\section*{Kondo scale and $g$ factor from the negative magnetoresistance of a dilute alloy}

\subsection*{Problem}

A dilute magnetic alloy, in the setting of Ce in LaAl$_2$ below 1~K, is described by the model stated below. The five resistivities $R_i$ in the table are made up for the exercise and rounded. The parameters inferred from them belong to the model and are not properties of the real alloy. Each reading has an independent error of standard deviation $s=0.02$~n$\Omega$\,cm. Temperatures and fields are taken as free of error.

\begin{center}
\begin{tabular}{cccc}
\hline
$i$ & $T$ (K) & $B$ (T) & $R_i$ (n$\Omega$\,cm) \\
\hline
1 & 0.05 & 1 & 2491.96 \\
2 & 0.05 & 3 & 2487.74 \\
3 & 0.05 & 9 & 2485.43 \\
4 & 0.8 & 0 & 2518.55 \\
5 & 0.8 & 0.75 & 2515.49 \\
\hline
\end{tabular}
\end{center}

The model has four premises.

\begin{enumerate}
\item The conduction electrons have number density $n$, mass $m$ and an isotropic band of half-width $D$, large compared with the thermal and Zeeman energies. Their velocity and their density of states $\rho$, counted per site and per spin direction, are independent of energy and spin near the Fermi level. Orbital effects of the field are left out.

\item A fraction $c_{\mathrm{imp}}$ of the $N$ sites carries a spin $S$. These spins scatter independently and have no potential scattering. A spin at the origin contributes
\begin{equation}
H=\frac{J}{N}\sum_{\mathbf k\mathbf k'\alpha\beta}
c^\dagger_{\mathbf k'\alpha}\,\frac{\boldsymbol\sigma_{\alpha\beta}}{2}\,c_{\mathbf k\beta}\cdot\mathbf S-\Delta S_z ,
\qquad \Delta=g\mu_BB\ge0 .
\end{equation}
Here $\boldsymbol\sigma$ denotes the Pauli matrices, $J>0$ is antiferromagnetic, and $z$ is the spin direction favoured by the field. For the analysis of the data $S=1/2$ is assumed.

\item Other defects add a rate $1/\tau_0$ that is independent of energy, spin, temperature and field. It gives the resistivity $R_0=m/(ne^2\tau_0)$ and is large compared with the exchange rate.

\item The exchange rate is taken in Born order, with $\rho J$ replaced by a running coupling $j$. This coupling obeys Anderson's one-loop scaling equation $dj/d\ln D=-j^2$, valid for $j\ll1$. The scaling is stopped at $E=\max(k_BT,\Delta)$.
\end{enumerate}

(a) Derive $R(T,B)$. (b) Find its sign of change with field and its low-field and high-field forms. (c) Infer $R_0$, the unitarity resistivity $R_u$, the factor $g$ and the Kondo temperature $T_K$. (d) Propagate the errors. (e) Check the solution for consistency.

\subsection*{Solution}

\subsubsection*{(a) Resistivity in Born order}

Write $x=\Delta/k_BT$, $K=S(S+1)$ and $M=\langle S_z\rangle$, where the average is taken with weights proportional to $e^{xS_z}$. Let $u$ be the electron energy, including its Zeeman energy, measured from the chemical potential in units of $k_BT$. The Fermi function is $f(u)=1/(e^u+1)$.

The coupling decomposes as
\begin{equation}
\frac{\boldsymbol\sigma}{2}\cdot\mathbf S=\frac12\Bigl(S_z\sigma_z+S^+|{\downarrow}\rangle\langle{\uparrow}|+S^-|{\uparrow}\rangle\langle{\downarrow}|\Bigr).
\end{equation}
By the golden rule each process therefore has the rate $(2\pi/\hbar)c_{\mathrm{imp}}\rho J^2/4$ times a weight. Scattering without a flip has the weight $\langle S_z^2\rangle$.

The amplitudes do not depend on direction. The current-carrying distortion of the electron distribution is odd in $\mathbf k$, so in linear order it drops out of the sums over final states and leaves the spin populations thermal. The relaxation rate of a state is then the derivative of its net loss rate with respect to its own occupation $\phi$.

An up electron that flips raises $S_z$ by one and gains the energy $\Delta$. With the reverse process included, its net loss has the weight
\begin{equation}
\langle S^-S^+\rangle\,\phi\,[1-f(u+x)]-\langle S^+S^-\rangle\,(1-\phi)\,f(u+x).
\end{equation}
Differentiate with respect to $\phi$ and use $\langle S^\mp S^\pm\rangle=K-\langle S_z^2\rangle\mp M$ together with $1-2f(u)=\tanh(u/2)$. The flip weight is $K-\langle S_z^2\rangle-M\tanh[(x+u)/2]$. For a down electron $S^+$ and $S^-$ are exchanged and the final energy is $u-x$, which gives the same expression with $u\to-u$. Adding the weight without a flip gives, for spin $\sigma=\pm1$,
\begin{equation}
\frac1{\tau_\sigma(u)}=\frac1{\tau_0}+\frac{2\pi}{\hbar}\,c_{\mathrm{imp}}\rho\,\frac{J^2}{4}\left[K-M\tanh\frac{x+\sigma u}{2}\right].
\end{equation}

The unitarity limit of a squared $s$-wave amplitude is $(\pi\rho)^{-2}$. Putting it in place of $J^2/4$ times the bracket defines
\begin{equation}
R_u=\frac{m}{ne^2}\,\frac{2c_{\mathrm{imp}}}{\pi\hbar\rho}.
\end{equation}
The two spin directions and the different energies conduct in parallel, so
\begin{equation}
\frac1R=\frac12\sum_\sigma\int_{-\infty}^{\infty}\frac{-f'(u)\,du}{R_0+a\{K-M\tanh[(x+\sigma u)/2]\}},
\qquad a=\frac{\pi^2}{4}j^2R_u .
\label{eq:full}
\end{equation}
To first order in $a/R_0$ (premise 3) this harmonic mean equals the arithmetic mean. The substitution $t=\tanh(u/2)$, with $b=\tanh(x/2)$, gives $-f'\,du=dt/2$ and turns the average of the hyperbolic tangent, for either spin, into
\begin{equation}
h(x)=\frac12\int_{-1}^{1}\frac{t+b}{1+bt}\,dt=\frac{\sinh x-x}{\cosh x-1}.
\end{equation}
The resistivity is
\begin{equation}
R=R_0+\frac{\pi^2}{4}j^2R_u\,\bigl[S(S+1)-M\,h(x)\bigr].
\label{eq:born}
\end{equation}

\subsubsection*{(b) Sign and limits}

Integrating the scaling equation from the bare values $D$ and $\rho J$ down to $E$ gives
\begin{equation}
j=\frac1{\ln(E/k_BT_K)},\qquad k_BT_K=D\,e^{-1/\rho J}.
\end{equation}
For $x>0$ we have $0<M<S$ and $0<h<1$. The bracket in \eqref{eq:born} is thus positive and smaller than at zero field. Since $j$ does not increase with $B$, the magnetoresistance is negative.

For $x\le1$ premise 4 gives $E=k_BT$, so $j$ is independent of the field. For $x\ll1$ the expansions $M\simeq Kx/3$ and $h\simeq x/3$ give $Mh\simeq M^2/K$, and
\begin{equation}
\frac{R(T,B)-R(T,0)}{R_u}\simeq-\frac{\pi^2}{4}\,\frac{j^2\langle S_z\rangle^2}{S(S+1)} .
\end{equation}
The change is proportional to $-j^2\langle S_z\rangle^2$ and hence quadratic in $B$.

For $x\gg1$ we have $M\to S$, $\langle S_z^2\rangle\to S^2$ and $h\to1$. The averaged flip weight $K-\langle S_z^2\rangle-Mh$ tends to zero: the spin flips freeze, and the bracket falls from $S(S+1)$ to $S^2$. The remaining field dependence is that of $j$ at $E=\Delta$:
\begin{equation}
\frac{R-R_0}{R_u}=\frac{\pi^2S^2}{4\ln^2(g\mu_BB/k_BT_K)},
\qquad g\mu_BB\gg k_BT,\ k_BT_K .
\label{eq:high}
\end{equation}

For $S=1/2$ the polarisation is $M=\frac12\tanh(x/2)$. Then $Mh=\frac12(1-x/\sinh x)$, and \eqref{eq:born} becomes
\begin{equation}
R=R_0+a\left[\frac14+\frac{x}{2\sinh x}\right].
\label{eq:half}
\end{equation}

\subsubsection*{(c) Inversion}

We suppose that readings 1 to 3 obey \eqref{eq:high} and that reading 5 has $x\le1$. Both suppositions are checked in (e).

\paragraph{High fields.} Define $C=\pi^2R_u/16$, $B_K=k_BT_K/g\mu_B$ and $L=\ln(B_2/B_K)$. The three fields form a geometric progression with $\lambda=\ln(B_2/B_1)=\ln(B_3/B_2)=1.099$, so
\begin{equation}
R_1=R_0+\frac{C}{(L-\lambda)^2},\qquad
R_2=R_0+\frac{C}{L^2},\qquad
R_3=R_0+\frac{C}{(L+\lambda)^2}.
\end{equation}
The differences $d_1=R_1-R_2$ and $d_2=R_2-R_3$ are free of $R_0$, and their ratio is also free of $C$:
\begin{equation}
q=\frac{d_1}{d_2}=\frac{(2L-\lambda)(L+\lambda)^2}{(2L+\lambda)(L-\lambda)^2}.
\label{eq:q}
\end{equation}
Its logarithmic slope is
\begin{equation}
\kappa=-\frac{d\ln q}{dL}=\frac{12\lambda L^2}{(4L^2-\lambda^2)(L^2-\lambda^2)}.
\end{equation}
This is positive for $L>\lambda$, where $q$ falls from infinity to 1. Every ratio $q>1$ therefore fixes one value of $L$ in that range. The other two unknowns follow from
\begin{equation}
C=(R_1-R_3)\,\frac{(L^2-\lambda^2)^2}{4\lambda L},\qquad R_0=R_2-\frac{C}{L^2}.
\label{eq:CR}
\end{equation}

The data give $d_1=4.22$~n$\Omega$\,cm, $d_2=2.31$~n$\Omega$\,cm and $q=1.827$. The root of \eqref{eq:q} is $L=5.561$. Hence $B_K=B_2e^{-L}=0.0115$~T, $C=235.9$~n$\Omega$\,cm, $R_u=382$~n$\Omega$\,cm and $R_0=2480.11$~n$\Omega$\,cm.

\paragraph{Low field.} Equation \eqref{eq:high} contains $g$ and $T_K$ through the single combination $B_K$, so we use readings 4 and 5 to separate them. These two readings share the same $a$, which cancels from the relative drop formed with \eqref{eq:half}:
\begin{equation}
y=\frac{R_4-R_5}{R_4-R_0}=\frac23\left(1-\frac{x_5}{\sinh x_5}\right).
\label{eq:y}
\end{equation}
The right side increases monotonically with $x_5$, so the root is unique. With $R_4-R_0=38.44$~n$\Omega$\,cm we find $y=0.0796$ and $x_5=0.885$. Therefore
\begin{equation}
g=\frac{k_BT_5\,x_5}{\mu_BB_5}=1.405,\qquad
T_K=\frac{g\mu_BB_2}{k_B}\,e^{-L}=0.0109\ \mathrm{K}.
\label{eq:gT}
\end{equation}

The bare quantities $\rho J$ and $D$ enter the resistivity through $T_K$ and are not determined separately.

\subsubsection*{(d) Propagation of errors}

We work to first order in the errors $\delta R_i$. Reading 2 enters both differences, and \eqref{eq:q} gives
\begin{equation}
\delta L=-\frac1\kappa\left[\frac{\delta R_1}{d_1}-\left(\frac1{d_1}+\frac1{d_2}\right)\delta R_2+\frac{\delta R_3}{d_2}\right],
\label{eq:dL}
\end{equation}
with $\kappa=0.112$. Differentiating \eqref{eq:CR} gives
\begin{align}
\delta\ln R_u=\delta\ln C&=\frac{\delta R_1-\delta R_3}{R_1-R_3}+\frac{3L^2+\lambda^2}{L(L^2-\lambda^2)}\,\delta L,\\
\delta R_0&=\delta R_2-\frac{C}{L^2}\left(\delta\ln C-\frac{2\,\delta L}{L}\right).
\end{align}
The logarithmic slope of \eqref{eq:y} is
\begin{equation}
\nu=\frac{d\ln y}{d\ln x_5}=\frac{x_5\,(x_5\cosh x_5-\sinh x_5)}{\sinh x_5\,(\sinh x_5-x_5)}=1.83,
\end{equation}
and with \eqref{eq:gT} we obtain
\begin{align}
\delta\ln g&=\frac1\nu\left[\frac{\delta R_4-\delta R_5}{R_4-R_5}-\frac{\delta R_4-\delta R_0}{R_4-R_0}\right],\\
\delta\ln T_K&=\delta\ln g-\delta L .
\end{align}

Successive substitution puts the error of each inferred quantity $P$ in the form $\delta P=\sum_iP_i\,\delta R_i$. The coefficients $P_i$ follow, in units of $(\mathrm{n\Omega\,cm})^{-1}$, except for those of $R_0$, which are pure numbers.

\begin{center}
\begin{tabular}{lrrrrr}
\hline
$P$ & $i=1$ & $i=2$ & $i=3$ & $i=4$ & $i=5$ \\
\hline
$L$ & $-2.12$ & $5.98$ & $-3.86$ & 0 & 0 \\
$\ln R_u$ & $-1.05$ & $3.40$ & $-2.35$ & 0 & 0 \\
$R_0$ & $2.21$ & $-8.54$ & $7.33$ & 0 & 0 \\
$\ln g$ & $0.031$ & $-0.121$ & $0.104$ & $0.164$ & $-0.179$ \\
$\ln T_K$ & $2.15$ & $-6.10$ & $3.97$ & $0.16$ & $-0.18$ \\
\hline
\end{tabular}
\end{center}

Because the readings are independent, the standard deviation of $P$ is $s_P=s\,(\sum_iP_i^2)^{1/2}$, and the covariance of two quantities $P$ and $Q$ is $s^2\sum_iP_iQ_i$. The inferred parameters of the model are
\begin{equation}
\begin{aligned}
R_0&=(2480.11\pm0.23)\ \mathrm{n\Omega\,cm}, &
R_u&=(382\pm33)\ \mathrm{n\Omega\,cm},\\
g&=1.405\pm0.008, &
T_K&=(0.0109\pm0.0017)\ \mathrm{K}.
\end{aligned}
\end{equation}

The relative error of $T_K$, 15\,\%, is more than ten times that of $g$, 0.58\,\%. The error of $L$ enters $\ln T_K$ directly. It reaches $g$ through $R_0$, whose error is less than a hundredth of $R_4-R_0$. The correlation coefficient of $\ln R_u$ and $\ln T_K$ is $-0.998$, so an overestimate of $R_u$ goes with an underestimate of $T_K$.

The size of $s_L$ follows from \eqref{eq:dL}. For $\lambda\ll L$ we have $d_1\simeq d_2\simeq2C\lambda/L^3$ and $\kappa\simeq3\lambda/L^2$. The bracket becomes a second difference, whose weights $1,-2,1$ have squares that add to 6, and
\begin{equation}
s_L\simeq\frac{s\,L^5}{\sqrt6\,C\lambda^2}.
\end{equation}
This gives 0.152, against 0.149 from the table. At fixed $s$, $C$ and $\lambda$, the error of $\ln B_K$ thus grows as the fifth power of $\ln(B_2/B_K)$. At fixed $L$ it falls as $\lambda^{-2}$ when the fields are spread further apart.

\subsubsection*{(e) Consistency}

\paragraph{Field ranges.} Reading 5 has $x_5<1$, as supposed. Reading 1 has $x_1=18.9$, and its flip term $a\,x_1/(2\sinh x_1)$ in \eqref{eq:half} is less than a thousandth of $s$. The flip terms of readings 2 and 3 are smaller still. The largest running coupling is that of readings 4 and 5, $j=1/L_T=0.233$, where $L_T=\ln(T_4/T_K)$.

\paragraph{Expansion in $a/R_0$.} At zero field the denominator in \eqref{eq:full} is constant, so the expansion leaves reading 4 unchanged. For readings 1 to 3 the harmonic mean lies between the frozen value and the arithmetic mean, so the bound on the flip term covers it. For reading 5, numerical integration of \eqref{eq:full} with $a=\frac43(R_4-R_0)$ and the inferred $x_5$ gives a resistivity lower than \eqref{eq:half} by $\eta=0.014$~n$\Omega$\,cm. Allowing for this lowers $g$ by the fraction $\eta/[\nu(R_4-R_5)]$, or 0.24\,\%, which is less than its standard error.

\paragraph{The fifth relation.} Five readings and four parameters leave one relation unused. By \eqref{eq:born} the zero-field exchange resistivity must be
\begin{equation}
R_4-R_0=\frac{S(S+1)}{S^2}\,\frac{C}{L_T^2}=\frac{3C}{L_T^2}.
\end{equation}
The right side is 38.33~n$\Omega$\,cm and the left side is 38.44~n$\Omega$\,cm. Both depend on the same readings, so we propagate the errors to their logarithmic ratio:
\begin{equation}
\zeta=\ln\frac{(R_4-R_0)L_T^2}{3C},\qquad
\delta\zeta=\frac{\delta R_4-\delta R_0}{R_4-R_0}-\delta\ln C-\frac{2}{L_T}\,\delta\ln T_K .
\end{equation}
The result is $\zeta=(0.28\pm0.94)\,\%$, which is zero within one standard deviation. The five readings are thus consistent with a spin $1/2$ whose exchange weight falls from $S(S+1)$ to $S^2$ and whose coupling runs with a single Kondo temperature.

The fall of the exchange weight from $S(S+1)$ to $S^2$ is seen when \eqref{eq:half} is plotted against $B$ at $T_4=0.8$~K with the inferred parameters, together with the high-field form \eqref{eq:high}, on which the three readings at 0.05~K lie. The curve starts close to the zero-field reading and passes reading 5 just before a kink at $B=0.85$~T, where $\Delta=k_BT_4$ and the sharp cutoff of premise 4 lets $j$ begin to run with the field. As the spin flips freeze it merges with the high-field form, which approaches $R_0$ only logarithmically.

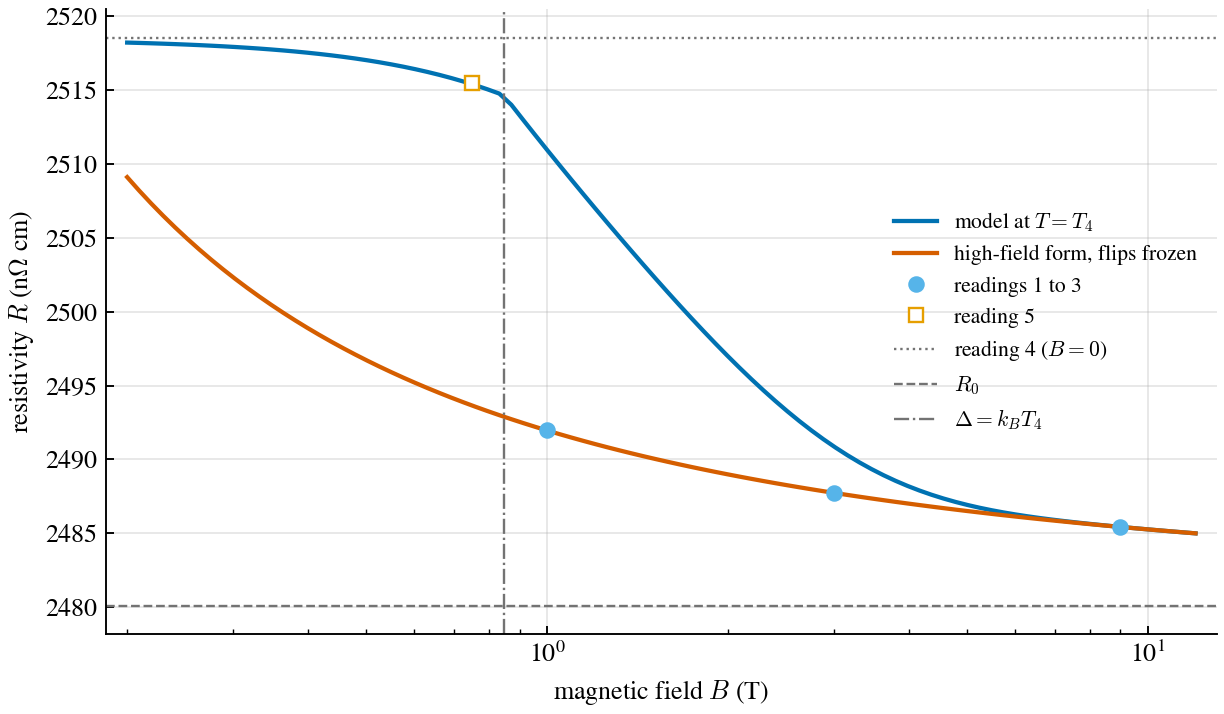

